# Where should a concentric ring support a wafer so that gravity stresses it least?

## Question

I have a silicon wafer of diameter 300 mm, thinned to 500 µm, which has to lie horizontally through a heat treatment. To guard against slip I want the stress from its own weight to be as small as possible. The support is one thin concentric ring, and I am free to choose its radius.

With the ring at the rim the middle sags, and with a small ring the outer part droops, so I expect a best radius in between. My guess is $R/\sqrt2$ for a wafer of radius $R$, because half the weight then lies inside the ring and half outside. Is that right, and how much do I gain over supporting the rim? I would like two derivations that do not lean on each other, and a statement of what each takes for granted.

## Answer

The best ring lies slightly outside your guess. It is the ring for which the bending moment at the centre is equal and opposite to the radial bending moment over the ring. For a thin elastic plate with the constants of (111) silicon, its radius is 0.713 $R$, or 107 mm on your wafer. The largest bending stress is then 0.254 times that of the rim-supported wafer, about a quarter.

The first derivation below balances forces and moments and integrates the resulting differential equation. The second uses virtual work with a specially chosen test deflection and solves no differential equation.

### Model and conventions

The wafer has radius $R$, thickness $h$ and density $\rho$. Its weight per unit area is $q=\rho g h$ and its whole weight is $P=\pi R^2q$. The ring has radius $a=xR$, with $0<x\le1$. The premises are these:

1. The wafer is a uniform, initially flat plate at uniform temperature, free of stress when unloaded. It is linearly elastic and isotropic in its plane, with Young's modulus $E$ and Poisson's ratio $\nu$.
2. It bends as a Kirchhoff plate. Normals to the midplane stay straight and normal, each layer is in plane stress, and the deflection is taken small enough to leave out stretching of the midplane.
3. The ring has zero width. It exerts a vertical force $P$, spread evenly round its circumference, and no couple or horizontal force. The deflection is axisymmetric.
4. Poisson's ratio lies in the range $1/5\le\nu\le1/3$. The value for (111) silicon, computed below, is in this range.

Measure the deflection $w(r)$ and the distance $z$ from the midplane downward, and put $\varphi=-dw/dr$. A point at depth $z$ moves radially by $z\varphi$. The radial and hoop strains are therefore $z\kappa_r$ and $z\kappa_\theta$, with the curvatures

$$\kappa_r=\frac{d\varphi}{dr},\qquad \kappa_\theta=\frac{\varphi}{r}.$$

Hooke's law for plane stress gives the bending moments per unit length, $M=\int\sigma z\,dz$, as

$$M_r=D(\kappa_r+\nu\kappa_\theta),\qquad M_\theta=D(\kappa_\theta+\nu\kappa_r),\qquad D=\frac{Eh^3}{12(1-\nu^2)}.$$

A positive moment stretches the lower face. The stress is linear in $z$ and equals $6M/h^2$ on that face. By axial symmetry $M_r$ and $M_\theta$ are the principal moments.

To remove the dimensions, write

$$s=\frac rR,\qquad \varphi=\frac{qR^3}{16D}\,f(s),\qquad M_{r,\theta}=\frac{qR^2}{16}\,m_{r,\theta}.$$

With a prime for $d/ds$, the scaled curvatures and moments are

$$k_r=f',\qquad k_\theta=\frac fs,\qquad m_r=k_r+\nu k_\theta,\qquad m_\theta=k_\theta+\nu k_r. \tag{1}$$

The *peak moment* $\mu(x)$ is the largest value of $|m_r|$ or $|m_\theta|$ anywhere in the plate. The best ring is the one that minimises $\mu$.

### The statement to be proved

Define

$$F(x)=2(1+3\nu)+(1-5\nu)x^2+8(1+\nu)\ln x. \tag{2}$$

Its derivative is $[8(1+\nu)+2(1-5\nu)x^2]/x$, which is positive because $|1-5\nu|\le2/3$. At the rim $F(1)=3+\nu>0$. At your guess,

$$F(1/\sqrt2)=\frac{5+7\nu}{2}-4(1+\nu)\ln2 .$$

This expression increases with $\nu$, and at $\nu=1/3$ it is $(11-16\ln2)/3$, which is still negative. So $F$ has a single root $x_*$, and

$$\tfrac12<x_*^2<1. \tag{3}$$

**Claim.** The peak moment is least at $x=x_*$, where it has the value

$$m_*=\tfrac12(3+\nu)\,x_*^2 . \tag{4}$$

With the ring at the rim the peak moment is $3+\nu$, so the best ring reduces it by the factor $x_*^2/2$.

Both proofs use (3) and one further inequality, which is a rearrangement of $\nu\ge1/5$:

$$2(1-\nu)\,x_*^2\le m_* . \tag{5}$$

### Route 1: equilibrium and matching at the ring

**The shear force.** Cut out a central disc of radius $r$. Let $Q$ be the downward force per unit length that the rest of the plate exerts on its edge. The disc carries its own weight $\pi r^2q$, and for $r>a$ it also receives the upward force $P$ of the ring. Vertical balance gives

$$Q=-\frac{qr}{2}\quad(r<a),\qquad Q=-\frac{qr}{2}+\frac{qR^2}{2r}\quad(r>a).$$

**The moment balance.** Radial equilibrium of a volume element reads $\partial(r\sigma_r)/\partial r-\sigma_\theta+r\,\partial\sigma_{rz}/\partial z=0$. Multiply by $z$ and integrate through the thickness. The faces carry no shear traction and $Q=\int\sigma_{rz}\,dz$, so an integration by parts gives

$$\frac{d}{dr}(rM_r)-M_\theta=rQ .$$

When the moments are written in terms of $\varphi$, the terms containing $\nu$ cancel and leave

$$D\,\frac{d}{dr}\left[\frac1r\frac{d}{dr}(r\varphi)\right]=Q .$$

In scaled form this is

$$\left[\frac{(sf)'}{s}\right]'=\begin{cases}-8s, & s<x,\\ -8s+8/s, & s>x.\end{cases} \tag{6}$$

**Integration.** The homogeneous solutions are $s$ and $1/s$. Finite curvature at the centre excludes $1/s$ from the inner zone. Hence

$$f=As-s^3\quad(s<x),\qquad f=Bs+\frac Cs-s^3+4s\ln s\quad(s>x).$$

Three conditions fix $A$, $B$ and $C$. The plate has no kink at the ring, so $f$ is continuous there. The ring applies no couple, so $m_r$ is continuous, and by (1) so is $f'$. These two conditions are

$$A=B+\frac{C}{x^2}+4\ln x,\qquad A=B-\frac{C}{x^2}+4\ln x+4 .$$

Their difference gives $C=2x^2$, and then $A=B+2+4\ln x$. The third condition is that the rim carries no radial moment, $f'(1)+\nu f(1)=0$:

$$(B-C+1)+\nu(B+C-1)=0,\qquad\text{so}\qquad B=\frac{(1-\nu)(2x^2-1)}{1+\nu}.$$

**The moments inside the ring.** From (1),

$$m_r=m_0-(3+\nu)s^2,\qquad m_\theta=m_0-(1+3\nu)s^2, \tag{7}$$

where $m_0=(1+\nu)A$ is the scaled moment at the centre. With dimensions restored, the centre moment is

$$M_0=\frac{\rho ghR^2}{16}\Big[3+\nu-2(1-\nu)(1-x^2)+4(1+\nu)\ln x\Big], \tag{8}$$

and the bracket is $m_0$. Setting $s=x$ in (7) gives the radial moment over the ring:

$$m_a=(1+3\nu)(1-x^2)+4(1+\nu)\ln x. \tag{9}$$

For $x=1$, (7) covers the whole plate. Both moments then fall from $m_0=3+\nu$ at the centre without becoming negative, so $\mu(1)=3+\nu$.

Adding the bracket of (8) to (9) gives $m_0+m_a=F(x)$. The two moments are thus equal and opposite at $x_*$. Since $m_0-m_a=(3+\nu)x^2$, their values there are $m_0=m_*$ and $m_a=-m_*$.

**Every other ring has a peak above $m_*$.** Both moments increase with the ring radius:

$$\frac{dm_0}{dx}=4(1-\nu)x+\frac{4(1+\nu)}{x}>0,$$

$$\frac{dm_a}{dx}=\frac{4(1+\nu)-2(1+3\nu)x^2}{x}\ge\frac{2(1-\nu)}{x}>0 .$$

A ring outside $x_*$ therefore has $m_0>m_*$, and a ring inside $x_*$ has $m_a<-m_*$. In either case $\mu>m_*$.

The magnitude of the scaled moment, at the centre and over the ring, is plotted against the ring radius for $\nu$ = 0.262, the value for (111) silicon. The moment over the ring is the larger of the two for small rings and the centre moment for large ones; the kink in $|m_0|$ marks where that moment changes sign. The larger of the two is least where the curves cross, at $x_*$ = 0.713, and there it is $m_*$ = 0.829, against 3.26 with the ring at the rim.

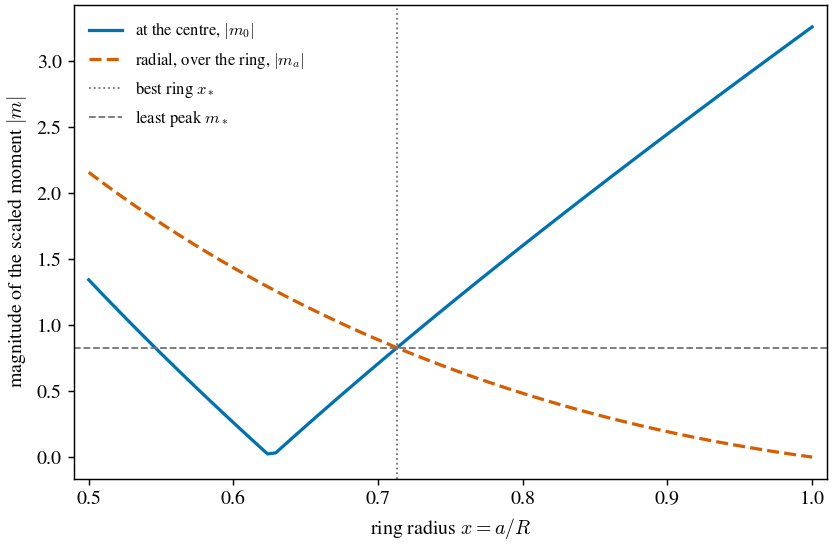

**At $x_*$ no moment exceeds $m_*$ in size.** Inside the ring, (7) shows that $m_r$ falls from $m_*$ to $-m_*$. The hoop moment lies between $m_r$ and $m_*$, because $0<1+3\nu<3+\nu$.

In the overhang, $x_*\le s\le1$, consider the sum $\Sigma=m_r+m_\theta$ and the difference $\Delta=m_\theta-m_r$. By (1), $\Sigma=(1+\nu)(sf)'/s$, so the equilibrium equation (6) gives its slope directly:

$$\Sigma'=8(1+\nu)\left(\frac1s-s\right)\ge0 .$$

The outer solution gives the difference and its slope:

$$\Delta=2(1-\nu)\left(s^2-2+\frac{2x_*^2}{s^2}\right),\qquad \Delta'=4(1-\nu)\,\frac{s^4-2x_*^2}{s^3}.$$

By (3), $\Delta'$ is negative. So $\Delta$ falls from $2(1-\nu)x_*^2$ at the ring to the positive value $2(1-\nu)(2x_*^2-1)$ at the rim, and (5) gives $0<\Delta\le m_*$.

With $\Sigma$ rising and $\Delta$ falling, $m_r=(\Sigma-\Delta)/2$ rises steadily from $-m_*$ at the ring to zero at the rim. Then $m_\theta=m_r+\Delta$ lies between $-m_*$ and $m_*$. Hence $\mu(x_*)=m_*$, and the claim is proved.

### Route 2: virtual work with a test deflection

This route starts again from the definitions (1). It finds the hoop curvature at any chosen radius from the work that the loads do on a known shape.

**The work identity.** The bending energy per unit area is $\tfrac12D(\kappa_r^2+\kappa_\theta^2+2\nu\kappa_r\kappa_\theta)$. Treat the force of the ring as an applied upward load $P$, and write $w=(qR^4/16D)\,\omega(s)$, so that $f=-\omega'$. In units of $\pi q^2R^6/(16^2D)$ the total potential energy is

$$\Pi=\int_0^1\left(k_r^2+k_\theta^2+2\nu k_rk_\theta\right)s\,ds-16\left[\int_0^1 2s\,\omega\,ds-\omega(x)\right].$$

The bracket is the mean deflection minus the deflection at the ring. A rigid vertical shift leaves it unchanged, so a test deflection need not vanish at the ring.

In equilibrium $\Pi$ is stationary under $\omega\to\omega+\varepsilon v$ for every $v(s)$ with continuous slope and bounded curvatures $\hat k_r=-v''$ and $\hat k_\theta=-v'/s$. The term of first order in $\varepsilon$ gives

$$\int_0^1\left[k_r(\hat k_r+\nu\hat k_\theta)+k_\theta(\hat k_\theta+\nu\hat k_r)\right]s\,ds=8\left[\int_0^1 2s\,v\,ds-v(x)\right]. \tag{10}$$

This is a reciprocal relation. The moments of the test shape, working on the true curvatures, balance the true loads working on the test shape.

**The test shape.** Choose a radius $t$ with $0<t\le1$. Take a paraboloid inside it, joined to a logarithm outside it:

$$v(s)=\begin{cases}-\tfrac12s^2, & s\le t,\\ -\tfrac12t^2-t^2\ln(s/t), & s\ge t.\end{cases}$$

The value and the slope are continuous at $s=t$. Inside, $\hat k_r=\hat k_\theta=1$. Outside, $\hat k_r=-t^2/s^2$ and $\hat k_\theta=t^2/s^2$.

**The left side of (10).** The definitions (1) imply $s(k_r+k_\theta)=(s^2k_\theta)'$ and $(k_r-k_\theta)/s=k_\theta'$. The integrand is therefore a total derivative in each zone. It is $(1+\nu)(s^2k_\theta)'$ for $s<t$ and $-(1-\nu)t^2k_\theta'$ for $s>t$. Whatever the true shape is, the integral equals

$$(1+\nu)t^2k_\theta(t)+(1-\nu)t^2\big[k_\theta(t)-k_\theta(1)\big]=2t^2\big[k_\theta(t)-K\big],$$

where $K=\tfrac12(1-\nu)k_\theta(1)$ does not depend on $t$.

**The right side of (10).** Using $\int_t^1 2s\ln(s/t)\,ds=-\ln t-\tfrac12(1-t^2)$, the mean of the test shape is

$$\int_0^1 2s\,v\,ds=-\frac{t^4}{4}-\frac{t^2}{2}(1-t^2)+t^2\left[\ln t+\frac{1-t^2}{2}\right]=t^2\ln t-\frac{t^4}{4}.$$

The ring contributes $-v(x)=\tfrac12t^2+t^2\ln(x/t)$ if $t\le x$, and $-v(x)=\tfrac12x^2$ if $t\ge x$.

**The curvatures.** Equate the two sides and divide by $2t^2$. The radius $t$ was arbitrary, so rename it $s$:

$$k_\theta=\begin{cases}K+2+4\ln x-s^2, & s\le x,\\ K+4\ln s-s^2+2x^2/s^2, & s\ge x.\end{cases} \tag{11}$$

At $s=1$ this reads $k_\theta(1)=K+2x^2-1$. Together with the definition of $K$ it gives

$$k_\theta(1)=\frac{2(2x^2-1)}{1+\nu},\qquad K=\frac{(1-\nu)(2x^2-1)}{1+\nu}. \tag{12}$$

Since $k_\theta(1)=f(1)$ measures the slope at the rim, (12) identifies your guess: $x=1/\sqrt2$ is the ring that leaves the rim level.

The radial curvature follows from the geometric relation $k_r=(sk_\theta)'$:

$$k_r=\begin{cases}K+2+4\ln x-3s^2, & s\le x,\\ K+4+4\ln s-3s^2-2x^2/s^2, & s\ge x.\end{cases}$$

**The moments.** Put $u=s^2$ and $y=x^2$. At the centre both curvatures equal $K+2+2\ln y$, so

$$m_0=1+3\nu+2(1-\nu)y+2(1+\nu)\ln y ,$$

which is the bracket of (8) with its terms regrouped. Inside the ring, (1) gives the radial moment and the difference $\Delta=m_\theta-m_r$ as

$$m_r=m_0-(3+\nu)u,\qquad \Delta=2(1-\nu)u .$$

In the overhang it gives

$$m_r=(3+\nu)(1-u)-2(1-\nu)\,y\left(\frac1u-1\right)+2(1+\nu)\ln u, \tag{13}$$

$$\Delta=2(1-\nu)\left(u-2+\frac{2y}{u}\right). \tag{14}$$

Expression (13) vanishes at $u=1$ and joins the inner expression at $u=y$. The free rim and the continuity of $m_r$, which were imposed in Route 1, here come out as results.

**The lower bound.** For $y\le1$,

$$\frac{dm_0}{dy}=2(1-\nu)+\frac{2(1+\nu)}{y}\ge4 .$$

The radial moment over the ring, $m_a=m_0-(3+\nu)y$, then has $dm_a/dy\ge1-\nu>0$. So $m_0$ rises with $y$ while $-m_a$ falls, and the larger of the two is least where they cross. The crossing condition is $2m_0=(3+\nu)y$, which is $F=0$, and the common value is $m_*$. Thus $\mu\ge m_*$, with strict inequality for $x\ne x_*$.

**The upper bound, by convexity.** Set $y=x_*^2$. Inside the ring both moments are linear in $u$, so their extremes lie at the centre or at the ring. At the centre both equal $m_*$. At the ring they are $-m_*$ and $-m_*+2(1-\nu)y$, and by (5) the second lies between $-m_*$ and zero.

In the overhang, (13) is a concave function of $u$, being a sum of a linear function and positive multiples of $-1/u$ and $\ln u$. It therefore stays above the smaller of its end values, which is $-m_*$. The inequalities $\ln u\le u-1$ and $1/u-1\ge1-u$, together with (3), bound it from above:

$$m_r\le(1-\nu)(1-u)(1-2y)\le0 .$$

Expression (14) is convex in $u$, so it stays below the larger of its end values. That is $2(1-\nu)y$, which is at most $m_*$ by (5). It is also positive, because $2y>1$ and $u+1/u\ge2$.

So $-m_*\le m_r\le0$ and $0<\Delta\le m_*$ throughout the overhang, and $|m_\theta|=|m_r+\Delta|\le m_*$. This gives $\mu(x_*)=m_*$.

For $y=1$ the inner expressions cover the plate. The two moments run linearly in $u$ from $3+\nu$ at the centre to $0$ and $2(1-\nu)$ at the rim, so $\mu(1)=3+\nu$. The claim is proved a second time.

### Solving for the radius

Dividing $F=0$ by $4(1+\nu)$ gives

$$\ln y+by+c=0,\qquad b=\frac{1-5\nu}{4(1+\nu)},\qquad c=\frac{1+3\nu}{2(1+\nu)}.$$

Hence $by\,e^{by}=be^{-c}$. In terms of the Lambert function $W$, the inverse of $\xi\mapsto\xi e^\xi$,

$$x_*^2=\exp\left[-c-W\!\left(be^{-c}\right)\right].$$

The principal branch applies because $by\ge-1/8>-1$. For $\nu=1/5$ the coefficient $b$ vanishes and $x_*=e^{-1/3}$. Neither the load nor $E$ nor the thickness appears in $x_*$.

| $\nu$ | Best ring, $x_*$ | Peak moment relative to rim support, $x_*^2/2$ |
|---|---|---|
| 1/5 | 0.7165 | 0.2567 |
| 1/4 | 0.7137 | 0.2547 |
| 1/3 | 0.7092 | 0.2515 |

### Numbers for your wafer

Silicon is cubic, so premise 1 needs a suitable orientation. I assume a (111) wafer, for which the in-plane isotropy can be shown as follows.

In terms of the compliances $S_{11}$, $S_{12}$, $S_{44}$ and the combination $S_d=S_{11}-S_{12}-\tfrac12S_{44}$, twice the elastic energy density of a cubic crystal is

$$S_{12}(\operatorname{tr}\sigma)^2+\tfrac12S_{44}\sum_{i,j}\sigma_{ij}^2+S_d\sum_i\sigma_{ii}^2 ,$$

with components taken along the cube axes. The first two terms are invariant under rotation. The three cube axes project onto the (111) plane with squared length $2/3$, in directions $2\pi/3$ apart. For a plane stress with principal values $\sigma_1$ and $\sigma_2$ this gives $\sigma_{ii}=\tfrac23(\sigma_1\cos^2\psi_i+\sigma_2\sin^2\psi_i)$, where $\psi_i$ is the angle from the first principal direction to the projected axis. Summing over the three axes,

$$\sum_i\sigma_{ii}^2=\tfrac12(\sigma_1^2+\sigma_2^2)+\tfrac13\sigma_1\sigma_2 .$$

The angles have dropped out, so the plane is isotropic. Comparison with the isotropic form $(\sigma_1^2+\sigma_2^2-2\nu\sigma_1\sigma_2)/E$ gives

$$\frac1E=S_{11}-\frac{S_d}{2},\qquad \frac\nu E=-S_{12}-\frac{S_d}{6}.$$

The compliances follow from the stiffnesses through $S_{11}-S_{12}=1/(C_{11}-C_{12})$, $S_{11}+2S_{12}=1/(C_{11}+2C_{12})$ and $S_{44}=1/C_{44}$. The compiled values (Oses 2018, temperature not stated) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. They give $E$ = 169 GPa and $\nu$ = 0.262, and so $x_*$ = 0.7131.

For the stresses I take $g$ = 9.81 m/s² and an assumed round density of 2300 kg/m³, so the stresses and sags below are those of this model wafer. The load is $q$ = 11.3 Pa, and the stress on the lower face is

$$\sigma=\frac{6M}{h^2}=\frac{3\rho gR^2}{8h}\,m .$$

At fixed $x$ it is inversely proportional to the thickness, so thinning raises it. With tension counted positive, the values are:

| Support | Ring radius (mm) | Stress at the centre (MPa) | Radial stress over the ring (MPa) |
|---|---|---|---|
| Rim | 150 | 1.24 | 0 |
| Best ring | 107.0 | 0.316 | −0.316 |
| $R/\sqrt2$ | 106.1 | 0.295 | −0.326 |

With your guess the stress over the ring exceeds the optimum peak in magnitude by 3.3 percent. Moving the ring 1 mm outward from the best radius raises the centre stress by 7.4 percent. Moving it the same distance inward raises the magnitude of the stress over the ring by 3.7 percent.

Integrating $\varphi$ from the centre to the ring gives the sag of the centre below the ring:

$$w(0)-w(a)=\frac{qR^4}{16D}\left[\frac{m_0x^2}{2(1+\nu)}-\frac{x^4}{4}\right].$$

In this linear model it is 197 µm with rim support and 19.3 µm with the best ring.

**Consequence for slip.** In plane stress the principal stresses are $\sigma_r$, $\sigma_\theta$ and zero. The largest shear stress on any plane is then half the greatest of $|\sigma_r|$, $|\sigma_\theta|$ and $|\sigma_\theta-\sigma_r|$. At $x_*$ we found $0\le\Delta\le m_*$ in the overhang, and inside the ring $\Delta=2(1-\nu)s^2$ obeys the same bound by (5). The largest shear stress due to bending is therefore half the peak stress:

$$\tau_*=\frac{3(3+\nu)\,x_*^2\,\rho gR^2}{32\,h}.$$

Any other ring has a larger peak stress, and hence a larger shear stress, so the same ring minimises both. For the model wafer $\tau_*$ = 0.158 MPa, against 0.621 MPa with rim support. The resolved shear stress on a slip system cannot exceed the largest shear stress. If slip is taken to start at a critical resolved shear stress, and that threshold lies above $\tau_*$, the bending stress from gravity does not start it.

### What each route assumes

**Both routes** rest on premises 1 to 4 and on the definitions (1). Their agreement checks the calculation within that model and does not test the premises. Both take the force of the ring as known: with a single ring, vertical balance fixes its total and axial symmetry fixes its distribution. The uniform temperature of premise 1 means that the stress minimised is the one due to weight.

The range of $\nu$ enters neither calculation of the moments. It enters the proof that no other point of the plate carries more than the centre and the ring do. There $\nu\le1/3$ secures $2x_*^2>1$, and $\nu\ge1/5$ secures (5).

**Route 1** assumes equilibrium point by point. It introduces the transverse shear force, which it obtains from statics, and it needs a slope that is twice differentiable within each zone. Four conditions have to be supplied by hand: finite curvature at the centre, continuous slope at the ring, continuous radial moment at the ring, and zero radial moment at the rim. Uniform $D$ and $\nu$ are what reduce the moment balance to the directly integrable form (6).

**Route 2** assumes that the plate has a quadratic bending energy and that the total potential energy is stationary in equilibrium. Of the true shape it needs a continuous slope that vanishes at the centre, and finite bending energy. It uses no shear force and imposes no condition on the moments at the ring or the rim. The physical content of those conditions lies in $\Pi$, which contains no work term for a couple at either place. Uniform $D$ and $\nu$ are what turn the left side of (10) into total derivatives, and the loads enter through the mean of the test shape and its value at the ring.